Conformal constraints on two-, three- and four-point functions

A map that preserves angles may stretch space by a different factor at every point. Covariance under all such maps fixes correlation functions of two and three scalar fields up to constants, and reduces those of four to one function of two variables.

PREMISES AND CONVENTIONS

Work in Euclidean space of dimension d ≥ 3, at distinct points x₁, x₂, …, with xᵢⱼ = |xᵢ − xⱼ|. The square of a vector is x² = x·x.

(a) The conformal maps x → x′ are the compositions of translations, rotations, dilatations x′ = λx with λ > 0, and special conformal maps

x′ = (x − b x²)/S(x), S(x) = 1 − 2b·x + b²x².

The local stretching factor Ω(x) > 0 is defined by |dx′| = Ω(x)|dx|.

(b) The fields Oᵢ are real scalar primaries with scaling dimensions Δᵢ. For every conformal map that sends the points to finite points,

⟨O₁(x₁′)…Oₙ(xₙ′)⟩ = Ω(x₁)^(−Δ₁) … Ω(xₙ)^(−Δₙ) ⟨O₁(x₁)…Oₙ(xₙ)⟩.

(c) Correlation functions are real and do not depend on the order in which the fields are written.

STEP 1. HOW DISTANCES CHANGE

Pause and predict: a dilatation multiplies xᵢⱼ² by λ². If Ω varies from point to point, what replaces λ²?

For a special conformal map, first square the image:

x′² = (x² − 2x² b·x + b²x⁴)/S(x)² = x²/S(x).

For two points x and z this gives

|x′ − z′|² = x²/S(x) + z²/S(z) − 2(x − b x²)·(z − b z²)/[S(x)S(z)].

Over the common denominator S(x)S(z), the numerator is

x²(1 − 2b·z + b²z²) + z²(1 − 2b·x + b²x²) − 2x·z + 2z² b·x + 2x² b·z − 2b²x²z².

The terms containing b cancel, leaving x² + z² − 2x·z = |x − z|². Hence

|x′ − z′|² = |x − z|²/[S(x)S(z)].

Letting z approach x gives Ω(x) = 1/S(x). Translations and rotations have Ω = 1, and dilatations have Ω = λ. In each case, and therefore for compositions, whose factors multiply,

xᵢⱼ′² = Ω(xᵢ)Ω(xⱼ) xᵢⱼ². (1)

So λ² is replaced by one factor from each endpoint.

STEP 2. A COORDINATE THAT MAKES THE MAPS SIMPLE

For x ≠ 0 put y = x/x². Dividing x′ by x′² gives, for a special conformal map,

y′ = (x − b x²)/x² = y − b.

The complicated map is a translation of y. Rotations of x rotate y, and x → λx sends y to y/λ. All three kinds of map leave x = 0 in place.

Thus, once one point has been translated to the origin, the remaining points can be moved by any similarity y → μRy + a, where R is a rotation and μ > 0. Perform the rotation and dilatation first, then the special conformal map with b = −a. The points stay finite throughout if the final y values are nonzero.

Expanding the square also gives

|yᵢ − yⱼ|² = 1/xᵢ² + 1/xⱼ² − 2xᵢ·xⱼ/(xᵢ²xⱼ²) = xᵢⱼ²/(xᵢ²xⱼ²). (2)

STEP 3. TWO POINTS

Translations and rotations make ⟨O₁(x₁)O₂(x₂)⟩ a function f(r) of r = x₁₂. A dilatation requires f(λr) = λ^(−Δ₁−Δ₂) f(r). Setting r = 1 and renaming λ gives

f(r) = C r^(−Δ₁−Δ₂).

Pause and predict: dilatations allow any pair of dimensions. Will a special conformal map do so too?

Take x₁ = 0 and x₂ = r e, with e a unit vector, and choose b = −e/r. Then S(x₁) = 1 and S(x₂) = 1 + 2 + 1 = 4. The second point moves to r e/2, so the distance is halved. Premise (b) demands

C (r/2)^(−Δ₁−Δ₂) = 4^(Δ₂) C r^(−Δ₁−Δ₂).

Therefore C[2^(Δ₁−Δ₂) − 1] = 0, and C vanishes unless Δ₁ = Δ₂.

Several fields may share a dimension Δ. Their constants then form a matrix C_ab, which is real and symmetric by premise (c). Assume that it is positive definite. Linear combinations of these fields are again primaries of dimension Δ, so the matrix can be diagonalised and the fields rescaled to give

⟨O_a(x₁)O_b(x₂)⟩ = δ_ab/x₁₂^(2Δ_a). (3)

Here δ_ab compares fields, not merely dimensions.

STEP 4. THREE POINTS

Look for a product of distances that transforms as the correlation function does:

P₃ = x₁₂^(−γ₁₂) x₁₃^(−γ₁₃) x₂₃^(−γ₂₃).

By (1), Ω(x₁) enters P₃′ with exponent −(γ₁₂ + γ₁₃)/2. Premise (b) asks for −Δ₁. The three points give

γ₁₂ + γ₁₃ = 2Δ₁, γ₁₂ + γ₂₃ = 2Δ₂, γ₁₃ + γ₂₃ = 2Δ₃.

Pause and solve for γ₁₂ before reading on.

Adding the first two equations and subtracting the third gives γ₁₂ = Δ₁ + Δ₂ − Δ₃. Likewise γ₁₃ = Δ₁ + Δ₃ − Δ₂ and γ₂₃ = Δ₂ + Δ₃ − Δ₁.

The ratio ⟨O₁O₂O₃⟩/P₃ is now invariant under conformal maps. Could it still depend on the shape of the triangle? Translate x₁ to the origin. The other two points have distinct, nonzero coordinates y₂ and y₃. A similarity takes this ordered pair to e and 2e: μ adjusts the separation, R the direction, and a the position. Every triple can thus be brought to the same standard triple, so the invariant ratio has one value, C₁₂₃:

⟨O₁O₂O₃⟩ = C₁₂₃/[x₁₂^(Δ₁+Δ₂−Δ₃) x₁₃^(Δ₁+Δ₃−Δ₂) x₂₃^(Δ₂+Δ₃−Δ₁)]. (4)

STEP 5. FOUR POINTS

With T = Δ₁ + Δ₂ + Δ₃ + Δ₄, choose

P₄ = product over i < j of xᵢⱼ^(−γᵢⱼ), γᵢⱼ = Δᵢ + Δⱼ − T/3.

For each i, the sum of γᵢⱼ over the other three points is 3Δᵢ + (T − Δᵢ) − T = 2Δᵢ. So P₄ has the required covariance, and ⟨O₁O₂O₃O₄⟩/P₄ is invariant.

Pause and predict: with x₁ at the origin, three points y₂, y₃, y₄ remain, and similarities may move them. What survives?

The shape of their triangle survives, and two ratios of its sides specify it. Using (2) with x₁ = 0,

|y₃ − y₄|²/|y₂ − y₄|² = x₁₂²x₃₄²/(x₁₃²x₂₄²) = u,

|y₂ − y₃|²/|y₂ − y₄|² = x₁₄²x₂₃²/(x₁₃²x₂₄²) = v.

By (1), each Ω cancels in u and v, so these expressions hold their values wherever the four points are moved.

Now take two sets of four points with equal u and equal v. Their y triangles have proportional sides, so a scaling and an isometry carry one to the other, vertex by vertex. If the isometry contains a reflection, follow it by a reflection in a hyperplane containing the target triangle. Such a hyperplane exists because d ≥ 3. The combined isometry is a proper rotation with a translation, which Step 2 allows. The two sets are therefore conformally related, and the invariant ratio is the same for both:

⟨O₁O₂O₃O₄⟩ = P₄ H(u,v). (5)

Conversely, any function H(u,v) satisfies premise (b), since u and v are invariant. Conformal covariance alone leaves H undetermined.

For four identical fields of dimension Δ, the choice γ₁₂ = γ₃₄ = 2Δ, with the other exponents zero, also meets the four sum conditions. The same argument gives

⟨O(x₁)O(x₂)O(x₃)O(x₄)⟩ = g(u,v)/(x₁₂x₃₄)^(2Δ). (6)

Pause and predict: what happens when labels 1 and 3 are exchanged? The left side is unchanged, while u and v trade places and x₁₂x₃₄ becomes x₂₃x₁₄. Hence

g(u,v) = (u/v)^Δ g(v,u).

This crossing relation follows from premise (c) together with (6).

NUMERICAL ILLUSTRATION: AN ORDERING ALLOY

Consider a model of the order–disorder transition in beta-brass, placed at its critical point. Let σ be the local order parameter and ε the local energy field. The model assumes d = 3, premises (a) to (c) for these fields, and dimensions Δσ = 0.518 and Δε = 1.413. It also assumes that C_σσε and g(1/4,1/4) are nonzero. The points are treated as points of the continuum theory.

First put σ, σ and ε at the corners of an equilateral triangle of side a = 10 nm. Then straighten the triangle so that ε lies midway between the two σ fields, each still at distance a from it. The σ–σ distance doubles.

Pause and predict: does the correlation fall?

In (4), x₁₂ has exponent −(2Δσ − Δε), and the other distances are unchanged. The ratio of the new value to the old is

2^(Δε − 2Δσ) = 1.30.

The magnitude rises, because Δε exceeds 2Δσ.

Next put four σ fields at the corners of a square of side a, numbered around its edge. Its diagonals are √2 a, so u = v = 1/4. Compare them with four σ fields on a line at −pa/2, −a/2, a/2 and pa/2, numbered from left to right, with p > 1. There

√u = [(p − 1)/(p + 1)]², √v = 4p/(p + 1)², √u + √v = 1.

Equal cross-ratios for line and square therefore require √u = 1/2, or (p − 1)/(p + 1) = 1/√2. Solving,

p = (√2 + 1)/(√2 − 1) = 3 + 2√2.

The cross-ratios u and v of the four points on the line are plotted against p; they do not depend on the length a. As the outer points move away, u rises and v falls. The curves cross at p = 5.83, exactly at the square's value 1/4.

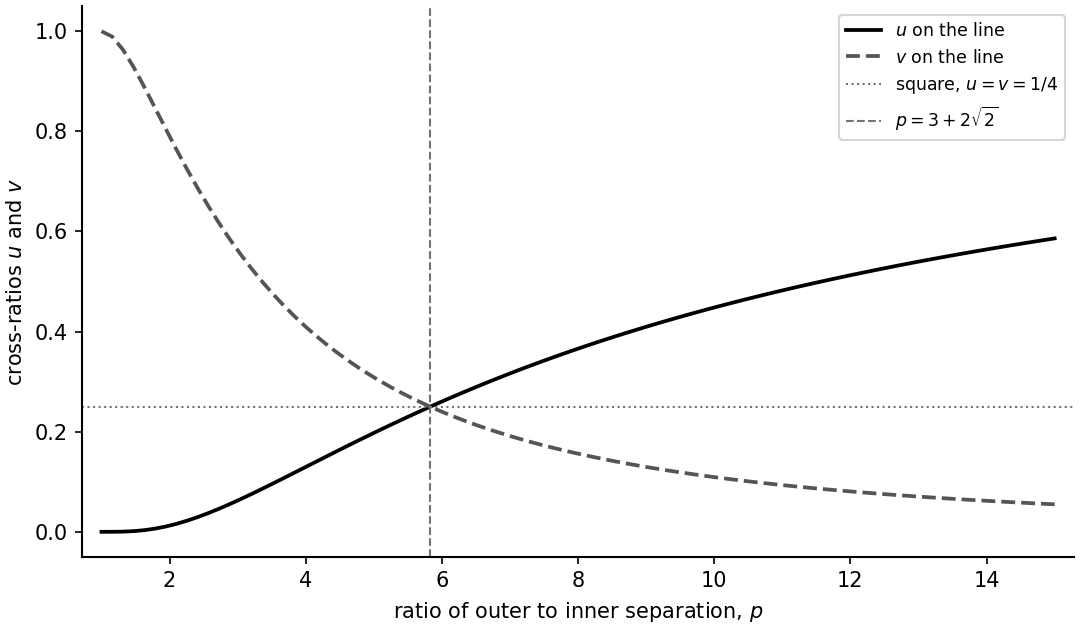

The inner gap is a = 10 nm, each outer gap is (p − 1)a/2 = (1 + √2)a = 24.1 nm, and the whole line is pa = 58.3 nm long.

The unknown g(1/4,1/4) is the same for both arrangements and cancels. Equation (6) gives

⟨σσσσ⟩ on the line / ⟨σσσσ⟩ on the square = [a²/((1 + √2)²a²)]^(2Δσ) = (1 + √2)^(−4Δσ) = 0.161.

In this model, the four-point correlation on the line is 0.161 times that on the square, a prediction obtained without knowing the function g.